## Independent elastic and piezoelectric constants of wurtzite

**Conventions.** The axis $x_3$ lies along $+c$, which points from Ga to N along the bond parallel to $c$. The axis $x_1$ is normal to one of the six vertical mirror planes of the point group $C_{6v}$. Strains $\varepsilon_{ij}$ are small and symmetric. The Voigt strains are $\eta_i=\varepsilon_{ii}$ for $i=1,2,3$ and the engineering shears $\eta_4=2\varepsilon_{23}$, $\eta_5=2\varepsilon_{13}$ and $\eta_6=2\varepsilon_{12}$. The stiffnesses $C_{IJ}$ are taken at fixed electric field. The symbol $P_k=e_{kij}\varepsilon_{ij}$ denotes the strain-induced polarisation at zero field; the spontaneous polarisation is not included in it.

### Problem 1. Strain under rotation about $c$

Find combinations of the six strain components that acquire only a phase when the strain is rotated by an angle $\varphi$ about $x_3$.

**Solution.** For a vector $v$, the combination $v_+=v_1+iv_2$ becomes $e^{i\varphi}v_+$, while $v_3$ is unchanged. The strain transforms like the symmetric products $v_iv_j$. The products $v_+v_+^*$, $v_3^2$, $v_+v_3$ and $v_+^2$ therefore correspond to

$$s=\varepsilon_{11}+\varepsilon_{22},\qquad \varepsilon_{33},\qquad w=\varepsilon_{13}+i\varepsilon_{23},\qquad q=\varepsilon_{11}-\varepsilon_{22}+2i\varepsilon_{12}.$$

Each is multiplied by $e^{im\varphi}$, with $m=0,0,1,2$ respectively. The conjugates $w^*$ and $q^*$ have $m=-1$ and $m=-2$. These six combinations are linearly independent and so describe any strain.

### Problem 2. The elastic constants

Find the most general elastic energy density $U$, quadratic in strain, that $C_{6v}$ allows.

**Solution.** Write $U$ as a sum of products of two of the six combinations. A product with total index $M=m+m'$ is multiplied by $e^{iM\varphi}$. Different products are linearly independent, so invariance under the sixfold rotation $\varphi=\pi/3$ requires $M$ to be a multiple of six in every term that survives. Since $|M|\le 4$, this leaves $M=0$.

The surviving products are $s^2$, $s\varepsilon_{33}$, $\varepsilon_{33}^2$, $|w|^2$ and $|q|^2$. The mirror $x_1\to-x_1$ sends $w\to-w^*$ and $q\to q^*$, which leaves all five unchanged. Hence

$$U=\tfrac12 a s^2+\tfrac12 b|q|^2+C_{13}s\,\varepsilon_{33}+\tfrac12C_{33}\varepsilon_{33}^2+2C_{44}|w|^2 .$$

Comparison with $U=\tfrac12C_{IJ}\eta_I\eta_J$ gives $C_{11}=C_{22}=a+b$ and $C_{12}=a-b$. The shear term is $2b\,\varepsilon_{12}^2=\tfrac12C_{66}(2\varepsilon_{12})^2$, so $C_{66}=b$ and

$$C_{66}=\tfrac12(C_{11}-C_{12}).$$

The stiffness matrix is

$$C=\begin{pmatrix}C_{11}&C_{12}&C_{13}&0&0&0\\C_{12}&C_{11}&C_{13}&0&0&0\\C_{13}&C_{13}&C_{33}&0&0&0\\0&0&0&C_{44}&0&0\\0&0&0&0&C_{44}&0\\0&0&0&0&0&C_{66}\end{pmatrix}.$$

It has five independent constants: $C_{11},C_{12},C_{13},C_{33},C_{44}$. Every term has $M=0$, so $U$ is invariant under rotation by any angle about $c$, and the elastic tensor is isotropic about that axis.

### Problem 3. The piezoelectric constants

Apply the same argument to the bilinear form $W=E_k e_{kij}\varepsilon_{ij}$, from which $P_k=\partial W/\partial E_k$.

**Solution.** The field supplies $E_3$ with $m=0$, and $E_+=E_1+iE_2$ and its conjugate with $m=\pm1$. A product of field and strain has $|M|\le3$, so the sixfold rotation again requires $M=0$. The allowed real form is

$$W=E_3(e_{31}s+e_{33}\varepsilon_{33})+2e_{15}\,\mathrm{Re}(E_+^*w)+2e_{14}\,\mathrm{Im}(E_+^*w),$$

where $\mathrm{Re}(E_+^*w)=E_1\varepsilon_{13}+E_2\varepsilon_{23}$ and $\mathrm{Im}(E_+^*w)=E_1\varepsilon_{23}-E_2\varepsilon_{13}$.

The mirror $x_1\to-x_1$ turns $E_+^*w$ into its complex conjugate. The imaginary part changes sign, so $e_{14}=0$. Differentiation with respect to the field gives

$$P_1=2e_{15}\varepsilon_{13},\qquad P_2=2e_{15}\varepsilon_{23},\qquad P_3=e_{31}(\varepsilon_{11}+\varepsilon_{22})+e_{33}\varepsilon_{33},$$

or, in Voigt form,

$$e=\begin{pmatrix}0&0&0&0&e_{15}&0\\0&0&0&e_{15}&0&0\\e_{31}&e_{31}&e_{33}&0&0&0\end{pmatrix}.$$

Three constants remain. Since $M=0$ in every term, this tensor too is isotropic about $c$.

### Problem 4. An independent count

Confirm the numbers five and three from the characters of $C_{6v}$.

**Solution.** The number of independent invariants in a representation of a finite group is the mean of its character over the group. For a rotation by $\varphi$, the vector and strain characters are

$$\chi_E=1+2\cos\varphi,\qquad \chi_\varepsilon=2+2\cos\varphi+2\cos2\varphi .$$

For a vertical mirror they are $\chi_E=1$ and $\chi_\varepsilon=2$. Quadratic forms in strain have the character $\tfrac12[\chi_\varepsilon(g)^2+\chi_\varepsilon(g^2)]$, and bilinear forms in field and strain have $\chi_E\chi_\varepsilon$.

| Operation | Number | Elastic character | Piezoelectric character |
|---|---|---|---|
| identity | 1 | 21 | 18 |
| rotation by $\pm\pi/3$ | 2 | 2 | 4 |
| rotation by $\pm2\pi/3$ | 2 | 0 | 0 |
| rotation by $\pi$ | 1 | 5 | −2 |
| vertical mirrors | 6 | 5 | 2 |

The means over the 12 operations are

$$\frac{21+4+0+5+30}{12}=5,\qquad \frac{18+8+0-2+12}{12}=3 .$$

### Problem 5. Reversing the polarity

Let $x,y,z$ be fixed laboratory axes, with $z$ pointing from substrate to film surface. A Ga-polar film has $+c$ along $+z$; an N-polar film has $+c$ along $-z$. Relate their tensors in the laboratory axes.

**Solution.** Start with the crystal axes of the Ga-polar film along $x,y,z$. A half-turn about $x$ produces the N-polar orientation. It multiplies a tensor component by $-1$ for each index equal to 2 or 3.

The independent nonzero elastic components are of the types $C_{iiii}$, $C_{iijj}$ and $C_{ijij}$ with $i\ne j$. Each index value occurs an even number of times in them, so $C$ is unchanged. The piezoelectric components $311$, $322$, $333$, $113$ and $223$ contain an odd number, so each changes sign:

$$C^{\mathrm N}=C^{\mathrm{Ga}},\qquad e^{\mathrm N}=-e^{\mathrm{Ga}}\qquad\text{(laboratory axes)}.$$

Inversion gives the same result, because the half-turn is inversion combined with the mirror $x\to-x$, which belongs to $C_{6v}$. In axes that turn with the crystal, both sets of constants keep their values.

### Problem 6. A strained N-polar GaN film

A homogeneous N-polar film has fixed in-plane strains $\varepsilon_{xx}=\varepsilon_a=$ 0.3 % and $\varepsilon_{yy}=\varepsilon_b=$ 0.1 %, with $\varepsilon_{xy}=0$. Its top face carries a shear traction $\tau=$ 50 MPa along $+x$ and no other traction. The electric field in the film is zero. Find the strain, stress and strain-induced polarisation in laboratory axes.

Use the compiled values (Oses 2018) $C_{11}=$ 390 GPa, $C_{33}=$ 398 GPa and $C_{44}=$ 105 GPa. The remaining parameters are assumed: $C_{12}=$ 140 GPa, $C_{13}=$ 100 GPa, $e_{31}=$ −0.4 C/m², $e_{33}=$ 0.7 C/m² and $e_{15}=$ −0.3 C/m², the last three in crystal axes. The numerical results therefore belong to this model film.

**Solution.** The top face has normal $+z$, so $\sigma_{zz}=0$, $\sigma_{yz}=0$ and $\sigma_{xz}=\tau$. The stiffness matrix then gives $\varepsilon_{yz}=0$ and

$$\varepsilon_{zz}=-\frac{C_{13}}{C_{33}}(\varepsilon_a+\varepsilon_b),\qquad 2\varepsilon_{xz}=\frac{\tau}{C_{44}} .$$

Inserting $\varepsilon_{zz}$ in the in-plane rows gives

$$\sigma_{xx}=C_{11}\varepsilon_a+C_{12}\varepsilon_b-\frac{C_{13}^2}{C_{33}}(\varepsilon_a+\varepsilon_b),$$

$$\sigma_{yy}=C_{12}\varepsilon_a+C_{11}\varepsilon_b-\frac{C_{13}^2}{C_{33}}(\varepsilon_a+\varepsilon_b).$$

Their difference is $\sigma_{xx}-\sigma_{yy}=2C_{66}(\varepsilon_a-\varepsilon_b)$, with $C_{66}=$ 125 GPa from the relation of Problem 2.

With the reversed piezoelectric tensor of Problem 5,

$$P_z^{\mathrm N}=-\left(e_{31}-e_{33}\frac{C_{13}}{C_{33}}\right)(\varepsilon_a+\varepsilon_b),\qquad P_x^{\mathrm N}=-e_{15}\frac{\tau}{C_{44}},\qquad P_y^{\mathrm N}=0 .$$

The Ga-polar column below refers to a film with the same in-plane strains, traction and zero field.

| Quantity | N-polar | Ga-polar |
|---|---|---|
| $\varepsilon_{zz}$ (%) | −0.101 | −0.101 |
| $2\varepsilon_{xz}$ (%) | 0.0476 | 0.0476 |
| $\sigma_{xx}$ (GPa) | 1.21 | 1.21 |
| $\sigma_{yy}$ (GPa) | 0.709 | 0.709 |
| $P_z$ (C/m²) | 0.00230 | −0.00230 |
| $P_x$ (C/m²) | 1.43 × 10⁻⁴ | −1.43 × 10⁻⁴ |

In the N-polar model film, the normal component of the strain-induced polarisation points from substrate to surface; in the Ga-polar film it points the other way. The strains and stresses agree because the elastic tensor is the same.

The two lines cross at $P_z=0$, where $\varepsilon_b=-\varepsilon_a$, and at every other $\varepsilon_b$ they have equal magnitudes and opposite signs. They show the strain-induced $P_z$ of the two model films in laboratory axes at zero field, with $\varepsilon_a$ held at 0.3 % and the material constants as above. The vertical line marks the tabulated case, $\varepsilon_b=$ 0.1 %.

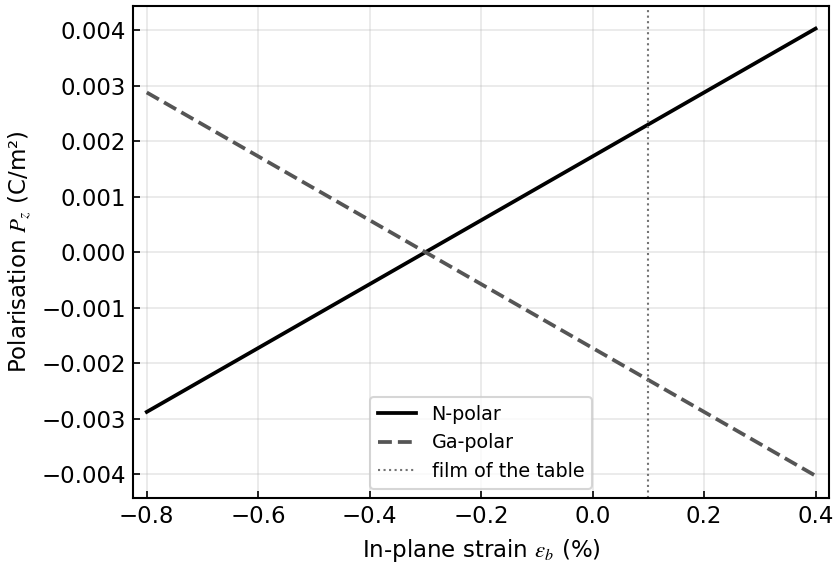

If the in-plane strain pattern and the traction are turned together about $z$ while the crystal stays fixed, the stress and polarisation turn with them. In particular, $P_z$ and $\varepsilon_{zz}$ keep their values for every azimuth. Thus, at zero field, five elastic and three piezoelectric constants determine the linear stress–strain relation and the strain-induced polarisation of either polarity, and reversing $+c$ reverses the sign of the piezoelectric tensor in laboratory axes.